\section*{Faddeev--Yakubovsky components, from three particles to $\mathrm{Li}_2+\mathrm{Li}_2$}

Consider $N$ nonrelativistic particles of mass $m$ that interact through short-range pair potentials $V_\alpha$. The indices $\alpha,\beta,\gamma$ run over the $N(N-1)/2$ pairs $12,13,\dots$ The motion of the overall centre of mass is removed, $T$ is the remaining kinetic energy, and the zero of energy is that of $N$ separated particles at rest. The wave function $\Psi$ describes a bound state or a collision of two clusters and obeys
\begin{equation}\label{eq:schr}
(E-T)\Psi=\sum_\alpha V_\alpha\Psi .
\end{equation}
We take $E$ negative and below the energy of every bound pair, so that $E-T$ and $E-T-V_\alpha$ can be inverted. The free Green operator $G_0$ and the pair transition operator $t_\alpha$, which collects the repeated action of one potential, are defined by
\begin{equation}\label{eq:t}
G_0=(E-T)^{-1},\qquad t_\alpha=V_\alpha+V_\alpha G_0t_\alpha .
\end{equation}
Operators in a product act from right to left.

\subsection*{Problem 1. Splitting by pairs}

Write $\Psi$ as a sum of one component per pair, and find equations that contain $t_\alpha$ in place of $V_\alpha$. Call a product of such operators \emph{connected} if its pairs, regarded as links between particles, join all $N$ particles. Decide for $N=3$ and $N=4$ whether iteration of the equations gives connected products.

\paragraph{Solution.}
Multiplying Eq.~\eqref{eq:schr} by $G_0$ gives
\begin{equation}\label{eq:comp}
\Psi=\sum_\alpha\psi_\alpha,\qquad \psi_\alpha=G_0V_\alpha\Psi .
\end{equation}
Insert the sum into the definition of $\psi_\alpha$ and move the term with $\psi_\alpha$ to the left:
\begin{equation}
(1-G_0V_\alpha)\psi_\alpha=G_0V_\alpha\sum_{\beta\ne\alpha}\psi_\beta .
\end{equation}
Equation~\eqref{eq:t} implies $(1-G_0V_\alpha)G_0t_\alpha=G_0V_\alpha$. The result is the set of Faddeev equations,
\begin{equation}\label{eq:fad}
\psi_\alpha=G_0t_\alpha\sum_{\beta\ne\alpha}\psi_\beta .
\end{equation}
The steps can be reversed, so the sum of the components of a solution obeys Eq.~\eqref{eq:schr}.

The matrix of operators on the right is the \emph{kernel}. Iteration means substituting the equations into themselves, which produces powers of the kernel. In a disconnected product some group of particles exchanges no momentum with the rest. Its momentum-space matrix element then contains a delta function for the momentum of that group and is not square integrable.

Neighbouring factors in a power of the Faddeev kernel belong to different pairs. For $N=3$ two different pairs join all three particles, so the square of the kernel is connected. For $N=4$ every power contains disconnected terms: $t_{12}G_0t_{23}G_0t_{12}\cdots$ leaves particle 4 untouched, and $t_{12}G_0t_{34}G_0t_{12}\cdots$ has no link between the pairs 12 and 34.

\subsection*{Problem 2. A second split for four particles}

A \emph{partition} divides the particles into clusters. Let $\sigma,\tau$ denote partitions into two clusters, and write $\alpha\subset\sigma$ if both particles of $\alpha$ lie in the same cluster of $\sigma$. Sort the terms of Eq.~\eqref{eq:fad} by partition and obtain a closed set of equations for $N=4$.

\paragraph{Solution.}
There are four partitions of type $3+1$, such as $123|4$, each containing three pairs. There are three of type $2+2$, such as $12|34$, each containing two pairs.

Two different pairs either share a particle or are disjoint. In the first case they span a triple and fix a $3+1$ partition; in the second they fix a $2+2$ partition. This gives the \emph{uniqueness rule}: two different pairs lie together in one and only one two-cluster partition.

Each term $\beta$ in Eq.~\eqref{eq:fad} therefore belongs to one partition, and we define the Yakubovsky components
\begin{equation}\label{eq:ydef}
\psi_\alpha^\sigma=G_0t_\alpha\sum_{\substack{\beta\subset\sigma\\ \beta\ne\alpha}}\psi_\beta
\quad(\alpha\subset\sigma),\qquad
\psi_\alpha=\sum_{\sigma\supset\alpha}\psi_\alpha^\sigma .
\end{equation}
For the pair 12 the five terms are distributed as
\begin{equation}\label{eq:ex}
\begin{aligned}
\psi_{12}^{123|4}&=G_0t_{12}(\psi_{13}+\psi_{23}),\\
\psi_{12}^{124|3}&=G_0t_{12}(\psi_{14}+\psi_{24}),\\
\psi_{12}^{12|34}&=G_0t_{12}\,\psi_{34}.
\end{aligned}
\end{equation}
Expressing each $\psi_\beta$ by its own components closes the system:
\begin{equation}\label{eq:yak}
\psi_\alpha^\sigma=G_0t_\alpha\sum_{\substack{\beta\subset\sigma\\ \beta\ne\alpha}}
\Bigl(\psi_\beta^\sigma+\sum_{\substack{\tau\supset\beta\\ \tau\ne\sigma}}\psi_\beta^\tau\Bigr).
\end{equation}
Summing over all $\sigma\supset\alpha$ returns Eq.~\eqref{eq:fad}, by the uniqueness rule.

\subsection*{Problem 3. Counting the components}

A \emph{chain} is a sequence of partitions that starts from $N$ single particles, merges two clusters at each step, and ends with two clusters. The Faddeev--Yakubovsky splitting assigns one component to each chain. Count the chains, and classify them for $N=4$.

\paragraph{Solution.}
When $k$ clusters are present, the two to be merged can be chosen in $k(k-1)/2$ ways, whatever the earlier choices were. The steps have $k=N,N-1,\dots,3$. Including the factor for $k=2$, which equals 1, the number of chains is
\begin{equation}\label{eq:count}
n_N=\prod_{k=2}^{N}\frac{k(k-1)}{2}=\frac{N!\,(N-1)!}{2^{N-1}} .
\end{equation}
Thus $n_3=3$, $n_4=18$ and $n_5={}$180.

For $N=3$ a chain is the choice of one pair, which is the label in Eq.~\eqref{eq:fad}. For $N=4$ it is a pair followed by a partition that contains it, which is the label in Eq.~\eqref{eq:yak}. Each of the 6 pairs can absorb one of the two remaining particles, or those two can merge with each other. Hence there are $6\times2=12$ components of type $3+1$ and $6\times1=6$ of type $2+2$.

\subsection*{Problem 4. Making the kernel connected}

Show that every power of the kernel of Eq.~\eqref{eq:yak} still contains disconnected terms. Rearrange the equations so that a finite power of the new kernel is connected, and find the lowest such power.

\paragraph{Solution.}
Collect the 18 components in a column $X$ and define two $18\times18$ matrices,
\begin{equation}
A_{\sigma\alpha,\tau\beta}=\delta_{\sigma\tau}(1-\delta_{\alpha\beta})\,G_0t_\alpha,\qquad
B_{\sigma\alpha,\tau\beta}=\delta_{\alpha\beta}(1-\delta_{\sigma\tau}).
\end{equation}
The matrix $A$ changes the pair within a partition, and $B$ changes the partition at a fixed pair. Equation~\eqref{eq:yak} reads $X=A(1+B)X$. The $n$th power of its kernel contains $A^n$, which stays inside one partition and is disconnected.

Now $A$ is block diagonal, with four $3\times3$ blocks and three $2\times2$ blocks. Each block is the Faddeev kernel of a simpler problem in which the potentials between the two clusters are switched off. Move $AX$ to the left and invert these blocks:
\begin{equation}\label{eq:conn}
X=X_{\rm in}+RBX,\qquad R=(1-A)^{-1}A .
\end{equation}
For a bound state below all breakup thresholds, $X_{\rm in}=0$. For a collision, $X_{\rm in}$ is the incoming wave, which solves $X_{\rm in}=AX_{\rm in}$ in the block of the colliding clusters. The inverse is then taken with outgoing waves, $E\to E+i0$.

We examine connectedness term by term in the expansion $R=A+A^2+\cdots$, reading a term of $(RB)^3$ from left to right.
\begin{enumerate}
\item The first $R$ lies in a block $\sigma$. It ends with some $t_\alpha$ and has a column index $\beta\ne\alpha$, with both pairs in $\sigma$.
\item The matrix $B$ keeps $\beta$ and passes to a block $\tau\ne\sigma$, so the second $R$ begins with $t_\beta$. The links $\alpha$ and $\beta$ join the particles within each cluster of $\sigma$.
\item The next factor $t_\gamma$, whether inside the second $R$ or at the start of the third, has $\gamma\subset\tau$ and $\gamma\ne\beta$. If $\gamma$ also lay in $\sigma$, the pairs $\beta$ and $\gamma$ would share two partitions, against the uniqueness rule. So $\gamma$ links the two clusters of $\sigma$.
\end{enumerate}
Every term of $(RB)^3$ is therefore connected. The square $(RB)^2$ contains terms with two links, which cannot join four particles, so the third power is the lowest connected one.

\subsection*{Problem 5. Identical particles}

Let $P_{ij}$ exchange all coordinates of particles $i$ and $j$, spin included, and let $P_{ij}\Psi=\varepsilon\Psi$, with $\varepsilon=+1$ for bosons and $\varepsilon=-1$ for fermions. Reduce the 18 equations to two.

\paragraph{Solution.}
A permutation commutes with $G_0$ and relabels the potentials. By Eqs.~\eqref{eq:comp} and \eqref{eq:ydef} it turns a component into the component of the relabelled chain, with one factor $\varepsilon$ for each exchange. All 12 chains of type $3+1$ are relabellings of one another, and so are all 6 of type $2+2$. Two functions suffice:
\begin{equation}
K=\psi_{12}^{123|4},\qquad H=\psi_{12}^{12|34}.
\end{equation}
Since $\psi_{12}^{124|3}=\varepsilon P_{34}K$, the Faddeev component of the pair 12 is
\begin{equation}\label{eq:psi}
\psi\equiv\psi_{12}=(1+\varepsilon P_{34})K+H .
\end{equation}
Define
\begin{equation}
P=P_{12}P_{23}+P_{13}P_{23},\qquad \tilde P=P_{13}P_{24}.
\end{equation}
Each term consists of two exchanges and carries the factor $\varepsilon^2=1$. The two cyclic permutations in $P$ take the pair 12 into 23 and 13, and $\tilde P$ takes it into 34. Hence $P\psi=\psi_{13}+\psi_{23}$ and $\tilde P\psi=\psi_{34}$. With $t=t_{12}$, the first and third lines of Eq.~\eqref{eq:ex} become
\begin{equation}\label{eq:KH}
\begin{aligned}
K&=G_0tP\,\bigl[(1+\varepsilon P_{34})K+H\bigr],\\
H&=G_0t\tilde P\,\bigl[(1+\varepsilon P_{34})K+H\bigr].
\end{aligned}
\end{equation}
For bosons the bracket contains $1+P_{34}$, and for fermions $1-P_{34}$. The remaining pairs give $\psi_{14}+\psi_{24}=\varepsilon P_{34}P\psi$, so the wave function is recovered from
\begin{equation}\label{eq:full}
\Psi=\bigl[1+(1+\varepsilon P_{34})P+\tilde P\bigr]\psi .
\end{equation}

The terms $G_0tPK$ and $G_0t\tilde PH$ in Eq.~\eqref{eq:KH} are the diagonal blocks of Problem 4. Inverting them gives
\begin{equation}\label{eq:KHconn}
\begin{aligned}
K&=K_{\rm in}+R_K(\varepsilon P_{34}K+H), & R_K&=(1-G_0tP)^{-1}G_0tP,\\
H&=H_{\rm in}+R_H(1+\varepsilon P_{34})K, & R_H&=(1-G_0t\tilde P)^{-1}G_0t\tilde P .
\end{aligned}
\end{equation}
This is Eq.~\eqref{eq:conn} restricted to states of the given exchange symmetry, so the third power of its kernel is connected.

\subsection*{Problem 6. Two dimers in a two-component $^6$Li gas}

A $^6$Li atom consists of three protons, three neutrons and three electrons. This is an odd number of fermions, so $\varepsilon=-1$. Treat the two internal states present in the gas as the up and down states of a spin $1/2$. As a model, assume the spin-independent s-wave pair potential
\begin{equation}
V=-\lambda\,|g\rangle\langle g|,\qquad g(k)=\frac{\Lambda^2}{k^2+\Lambda^2},
\end{equation}
where $\hbar k$ is the relative momentum and $1/\Lambda$ sets the range. The strength $\lambda$ is chosen to bind a dimer, the model's $\mathrm{Li}_2$, with binding energy $E_b=\hbar^2\kappa^2/m$. Assume that there is no three-atom bound state at or below $-2E_b$. For two dimers colliding at zero relative momentum, find the dimer state, the components that remain for given spins, and the equations with their incoming wave.

\paragraph{Solution.}
The two-body Schr\"odinger equation is
\begin{equation}\label{eq:dimer}
\frac{\hbar^2}{m}(k^2+\kappa^2)\,\phi(k)=-(V\phi)(k)=\lambda\,g(k)\langle g|\phi\rangle .
\end{equation}
With the normalisation $\int\phi^2\,d^3k/(2\pi)^3=1$ its solution is
\begin{equation}\label{eq:phi}
\phi(k)=\sqrt{8\pi\kappa(1+s)^3}\;\frac{g(k)}{k^2+\kappa^2},\qquad s=\frac{\kappa}{\Lambda}.
\end{equation}
This function is even under exchange of the positions, so the two spins form the antisymmetric singlet $\chi$.

Consider the spin configuration with atoms 1 and 3 up and atoms 2 and 4 down. A component with $\alpha=13$ is odd under $P_{13}$, and because the two spins are equal it is odd under exchange of the positions. It is also even under that exchange, because $t_{13}$ produces an s wave. It therefore vanishes, as do the components with $\alpha=24$. The four pairs of unlike spins remain, with 12 of the 18 components: 8 of type $3+1$ and 4 of type $2+2$. The two spin-dependent functions $K$ and $H$ generate all of them.

The collision energy is $E=-2E_b$. It lies below $-E_b$, as required for Eq.~\eqref{eq:t}, and no $3+1$ channel is open, so $K_{\rm in}=0$. The state of two free dimers at rest is
\begin{equation}
\Phi=\phi_{12}\,\chi_{12}\;\phi_{34}\,\chi_{34},\qquad
\Phi=G_0(V_{12}+V_{34})\Phi .
\end{equation}
It obeys $P_{34}\Phi=-\Phi$ and $\tilde P\Phi=\Phi$; the second relation says that the dimers are identical bosons. Its component for the pair 12 is $H_{\rm in}=G_0V_{12}\Phi$, and $\Phi=H_{\rm in}+\tilde PH_{\rm in}$. Therefore
\begin{equation}
(1-G_0V_{12})H_{\rm in}=G_0V_{12}(\Phi-H_{\rm in})=G_0V_{12}\tilde PH_{\rm in},
\end{equation}
which is the condition $H_{\rm in}=G_0t\tilde PH_{\rm in}$ for an incoming wave. The $\mathrm{Li}_2+\mathrm{Li}_2$ equations are
\begin{equation}\label{eq:Li}
K=R_K(H-P_{34}K),\qquad H=G_0V_{12}\Phi+R_H(1-P_{34})K .
\end{equation}

\subsection*{Problem 7. The $\mathrm{Li}_2+\mathrm{Li}_2$ scattering length}

Let $\boldsymbol\rho$ join the centres of the dimers 12 and 34, and let $u(\boldsymbol\rho)$ be the projection of $\Psi$ on their internal states. The dimer--dimer scattering length is defined by $u\to1-a_{dd}/\rho$ at large $\rho$. Express $a_{dd}$ through the components, and evaluate the term supplied by the incoming wave. Use $m={}$6.015 amu and the assumed model lengths $1/\kappa={}$100 nm and $1/\Lambda={}$2 nm.

\paragraph{Solution.}
Two dimers of mass $2m$ have reduced mass $m$. Let $W=V_{13}+V_{14}+V_{23}+V_{24}$ be the interaction between them, and let $w(\boldsymbol\rho)$ be the projection of $W\Psi$ on their internal states. At $E=-2E_b$ the projection of Eq.~\eqref{eq:schr} is a Poisson equation,
\begin{equation}
\frac{\hbar^2}{2m}\nabla^2u=w,\qquad
u(\boldsymbol\rho)=1-\frac{m}{2\pi\hbar^2}\int\frac{w(\boldsymbol\rho')\,d^3\rho'}{|\boldsymbol\rho-\boldsymbol\rho'|}.
\end{equation}
At large $\rho$ this gives $a_{dd}=m\langle\Phi|W|\Psi\rangle/(2\pi\hbar^2)$. The bracket sums over spins and integrates over $\boldsymbol\rho$ and the two internal dimer coordinates.

By Eq.~\eqref{eq:comp}, $V_\alpha\Psi=G_0^{-1}\psi_\alpha$. The four pairs in $W$ make up the middle term of Eq.~\eqref{eq:full}, so $W\Psi=(1-P_{34})PG_0^{-1}\psi$. Acting to the left on $\Phi$, the factor $1-P_{34}$ gives 2. Equations~\eqref{eq:psi} and \eqref{eq:Li} give $\psi=G_0V_{12}\Phi+(1+R_H)(1-P_{34})K$, and hence
\begin{equation}\label{eq:add}
\begin{aligned}
a_{dd}&=a_{\rm ex}+\frac{m}{\pi\hbar^2}\langle\Phi|PG_0^{-1}(1+R_H)(1-P_{34})|K\rangle,\\
a_{\rm ex}&=\frac{m}{\pi\hbar^2}\langle\Phi|PV_{12}|\Phi\rangle .
\end{aligned}
\end{equation}
The term $a_{\rm ex}$ describes an exchange of atoms between the dimers. It separates into a spin factor and a spatial integral.

On the spins, $P_{23}$ acts as $\tfrac12+2\,\mathbf S_2\cdot\mathbf S_3$, with spin in units of $\hbar$. Spins in different singlets are uncorrelated, so its mean is $1/2$, while $P_{12}$ gives $-1$ on the singlet. Both $P_{12}P_{23}$ and $P_{13}P_{23}=P_{23}P_{12}$ thus contribute $-1/2$, and the spin factor is $-1$.

In space, the atoms of each dimer have opposite momenta, both before and after the exchange. One free wave vector remains, and all four dimer functions have the argument $k$. Equation~\eqref{eq:dimer} replaces $V_{12}$ by $-\hbar^2(k^2+\kappa^2)/m$. The two minus signs cancel, and with Eq.~\eqref{eq:phi} and $x=k/\kappa$ we obtain
\begin{equation}\label{eq:aex}
a_{\rm ex}=\frac1\pi\int\frac{d^3k}{(2\pi)^3}\,(k^2+\kappa^2)\,\phi(k)^4
=\frac{32(1+s)^6}{\pi\kappa}\int_0^\infty\frac{x^2\,dx}{(1+x^2)^3(1+s^2x^2)^4}.
\end{equation}
In the zero-range limit $s\to0$ the last integral is $\pi/16$. The dimer function becomes proportional to $e^{-\kappa r}/r$, which behaves as $1/r-\kappa$ at small atomic separation $r$. This is the Bethe--Peierls boundary condition with the atom--atom scattering length $a=1/\kappa$, so
\begin{equation}
a_{\rm ex}\to\frac{2}{\kappa}=2a .
\end{equation}

For the assumed lengths the model has $s={}$0.020 and $E_b/(2\pi\hbar)={}$168 kHz. Equation~\eqref{eq:aex} gives $a_{\rm ex}={}$224 nm, against 200 nm in the zero-range limit at the same binding energy.

The exchange term rises almost linearly with the range of the potential, starting from the zero-range value $2a={}$200 nm. The figure shows $a_{\rm ex}$ from Eq.~\eqref{eq:aex} against $1/\Lambda$ at fixed $1/\kappa={}$100 nm, and hence at fixed binding energy, with the assumed range of 2 nm marked. The rescattering term of $a_{dd}$ is not included.

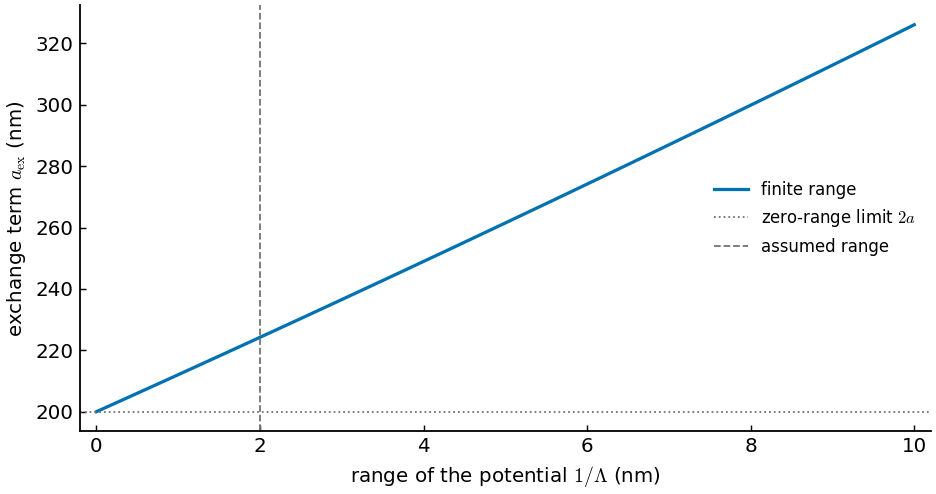

The model contains the two lengths $1/\kappa$ and $1/\Lambda$, so by dimensional analysis each term of Eq.~\eqref{eq:add} is $1/\kappa$ times a function of $s$. Weakening the binding at fixed $s$ therefore leaves the ratio of the two terms unchanged. The $\mathrm{Li}_2+\mathrm{Li}_2$ scattering length of the model is the sum of the positive exchange term $a_{\rm ex}$ and the rescattering term, whose $3+1$ component $K$ is determined by the two coupled equations~\eqref{eq:Li}.